\section*{The frozen-field assumption in permittivity sensitivities}

The sensitivity of a wire capacitance to the permittivity of one region is a derivative, so it describes an infinitesimal change. Multiplying it by a finite rise in permittivity adds an assumption: the electric field in that region keeps its old value. Plasma-damaged sidewalls in a SiCOH gap put this assumption to the test.

\subsection*{The result and its premises}

A wire is held at voltage $V$, and all other conductors are held at zero. The dielectric is linear, isotropic and free of space charge, with positive absolute permittivity $\varepsilon$, uniform within each region $i$. Any outer boundary that is not a conductor carries no normal displacement. Capacitances are per unit length of line, and integrals run over the cross-section.

Write the potential as $Vu$, with $u=1$ on the wire and $u=0$ on the other conductors. Equating the stored energy $CV^2/2$ to the field energy gives
\begin{equation}
C=\int \varepsilon\,|\nabla u|^2\,dA=\int\varepsilon\,\frac{E^2}{V^2}\,dA .
\label{eq:energy}
\end{equation}
Multiply $\nabla\cdot(\varepsilon\nabla u)=0$ by any function $v$ that vanishes on the conductors, and integrate by parts. The boundary terms vanish, which leaves
\begin{equation}
\int\varepsilon\,\nabla u\cdot\nabla v\,dA=0 .
\label{eq:weak}
\end{equation}
When $\varepsilon_i$ changes, the derivative of \eqref{eq:energy} has one part from $\varepsilon$ and one from $u$. The second part is $2\int\varepsilon\nabla u\cdot\nabla(\partial u/\partial\varepsilon_i)\,dA$. Because $u$ is fixed on the conductors, $\partial u/\partial\varepsilon_i$ vanishes there, and \eqref{eq:weak} removes this part. Hence
\begin{equation}
S_i\equiv\frac{\partial C}{\partial\varepsilon_i}=\int_i\frac{E^2}{V^2}\,dA,
\qquad
\sum_i\varepsilon_iS_i=C .
\label{eq:sum}
\end{equation}
The logarithmic sensitivities $\varepsilon_iS_i/C$ are the field-energy fractions, and they add to one.

\subsection*{Where the assumption enters}

Let the permittivity of a region $D$ rise by a finite amount $\Delta\varepsilon$. Subscripts 0 and 1 mark the states before and after. The difference $u_1-u_0$ vanishes on the conductors, so \eqref{eq:weak} for the final state gives $C_1=\int\varepsilon_1\nabla u_1\cdot\nabla u_0\,dA$. In the same way, the initial state gives $C_0=\int\varepsilon_0\nabla u_0\cdot\nabla u_1\,dA$. Subtracting,
\begin{equation}
\Delta C=C_1-C_0=\Delta\varepsilon\int_D\frac{\mathbf E_0\cdot\mathbf E_1}{V^2}\,dA .
\label{eq:twofield}
\end{equation}
This holds for a step of any size that keeps the permittivity positive. The linear estimate $\Delta\varepsilon\,S_{D,0}$ follows when $\mathbf E_1$ is replaced by $\mathbf E_0$. That replacement is the frozen-field assumption.

\subsection*{The first correction}

Switch the change on gradually: let the permittivity in $D$ be $\varepsilon_0+t\,\Delta\varepsilon$, with $t$ running from 0 to 1. To first order in $t$, the potential is $u_0+t\,w$, where $w=0$ on the conductors. The terms of first order in \eqref{eq:weak} give
\begin{equation}
\int\varepsilon_0\nabla w\cdot\nabla v\,dA=-\Delta\varepsilon\int_D\nabla u_0\cdot\nabla v\,dA .
\label{eq:response}
\end{equation}
Put $u_0+t\,w$ into \eqref{eq:twofield}, whose prefactor is now $t\,\Delta\varepsilon$. The term in $t^2$ is $\Delta\varepsilon\int_D\nabla u_0\cdot\nabla w\,dA$. Setting $v=w$ in \eqref{eq:response} turns it into an energy. At $t=1$, through second order,
\begin{equation}
\Delta C\approx\Delta\varepsilon\,S_{D,0}-\int\varepsilon_0|\nabla w|^2\,dA .
\label{eq:second}
\end{equation}
The correction cannot be positive: the field rearranges, and this reduces the gain in capacitance.

The sign of the full error can also be found without a series. Expanding $u_0=u_1-(u_1-u_0)$ and using \eqref{eq:weak} for the final state gives
\begin{equation}
C_0+\Delta\varepsilon\,S_{D,0}=\int\varepsilon_1|\nabla u_0|^2dA
=C_1+\int\varepsilon_1|\nabla(u_1-u_0)|^2dA .
\end{equation}
The last integral is not negative, so $\Delta C\le\Delta\varepsilon\,S_{D,0}$. Exchanging the two states gives the other bound:
\begin{equation}
\Delta\varepsilon\,S_{D,1}\le\Delta C\le\Delta\varepsilon\,S_{D,0}.
\label{eq:bracket}
\end{equation}

\subsection*{Damaged sidewalls in a line gap}

Take a model wire between two grounded neighbours, with equal gaps of width $s$. The field is horizontal and uniform over the line height, and fields outside the gaps are left out. Each gap has a damaged layer of thickness $d$ on both sidewalls. Region $D$ comprises all these layers. Define
\begin{equation}
f=\frac{2d}{s},\qquad x=\frac{\Delta\varepsilon}{\varepsilon_0},\qquad r=(1-f)\,x ,
\end{equation}
where $\varepsilon_0$ is the absolute permittivity of the undamaged film. Before damage the field is uniform, so $f$ is the energy fraction of $D$.

The layers are in series. Their capacitance is therefore inversely proportional to the sum of thickness over permittivity:
\begin{equation}
\frac{C_1}{C_0}=\frac{1}{1-f+f/(1+x)}=\frac{1+x}{1+r},
\qquad
\frac{\Delta C}{C_0}=\frac{fx}{1+r}.
\label{eq:full}
\end{equation}

The correction in \eqref{eq:second} can be evaluated separately. The first-order displacement is uniform across the gap, and the integral of $\nabla w$ across the gap is zero. These two conditions give gradients of $-(1-f)x/s$ in the damaged layers and $fx/s$ between them, counted along $\nabla u_0$. Relative to $C_0$, the energy integral is
\begin{equation}
f(1-f)^2x^2+(1-f)f^2x^2=f(1-f)x^2 .
\end{equation}
Thus
\begin{equation}
\frac{\Delta C}{C_0}\approx fx-f(1-f)x^2=fx\,(1-r),
\end{equation}
which agrees with the expansion of \eqref{eq:full} in $x$.

For numbers, take a gap of 20~nm, an assumed damage depth of 3~nm, and assumed relative permittivities of 2.7 for the undamaged film and 4.0 for the damaged layers. Then $f=$ 0.300 and $x=$ 0.481. The results belong to this model.

\begin{center}
\begin{tabular}{lr}
Quantity & Percent of $C_0$\\ \hline
Linear estimate, $fx$ & 14.4\\
Size of the negative correction, $f(1-f)x^2$ & 4.87\\
Estimate through second order & 9.58\\
Full change, $fx/(1+r)$ & 10.8\\
Lower bound, $\Delta\varepsilon\,S_{D,1}/C_0$ & 8.08
\end{tabular}
\end{center}

The first correction removes 33.7\,\% of the linear estimate. The same number has a second meaning: by \eqref{eq:full}, the linear estimate exceeds the full change by exactly the fraction $r$. The second-order estimate falls below the full change, because the next term of the series is positive.

The linear estimate pulls steadily away from the full change as the permittivity of the damaged layers rises, while the second-order estimate drops increasingly below it. The curves show $\Delta C/C_0$ for a gap of 20 nm, a damage depth of 3 nm and an undamaged relative permittivity of 2.7; the vertical line marks the damaged value of 4.0 used in the table.

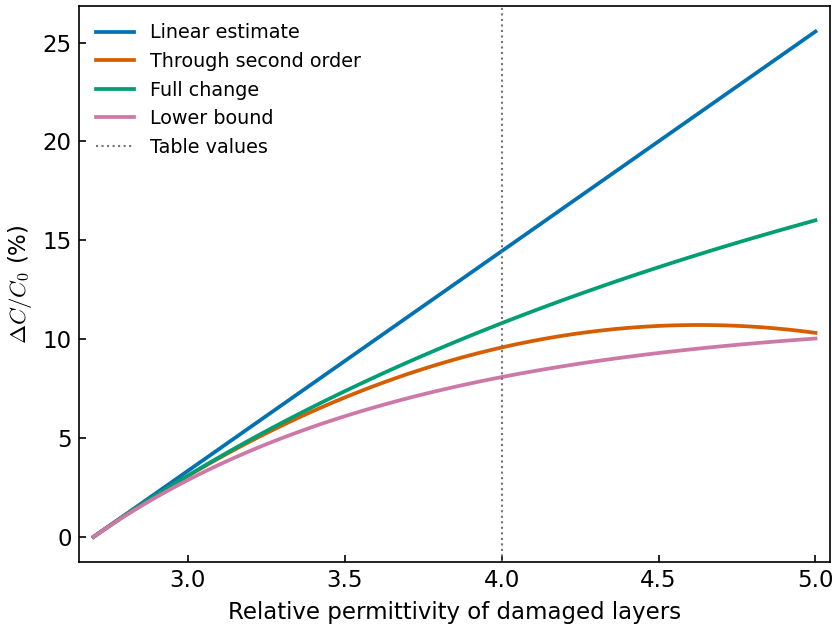

\subsection*{Consequences for an estimate}

A thin damaged layer does not make the frozen field safe. As $d\to0$, both $fx$ and its correction vanish, but their ratio $r$ tends to $x$. The relative error of the linear estimate is then set by the relative rise in permittivity.

For a tolerance $\delta$ on that error, the model requires $(1-f)x\le\delta$. With $\delta=$ 5\,\% and the same geometry, the damaged relative permittivity may reach 2.89.

The sum rule itself survives the damage, provided that the energy fractions are recomputed. The fraction in $D$ becomes
\begin{equation}
\frac{\varepsilon_1S_{D,1}}{C_1}=\frac{f}{1+r},
\end{equation}
where $\varepsilon_1$ is the permittivity of the damaged layers. It falls from 30\,\% to 22.4\,\%, and the undamaged film holds the remaining 77.6\,\%.

In a general cross-section, two field solutions, one before and one after the damage, supply both bounds in \eqref{eq:bracket}. Equation \eqref{eq:twofield} combines the same two fields into the full change.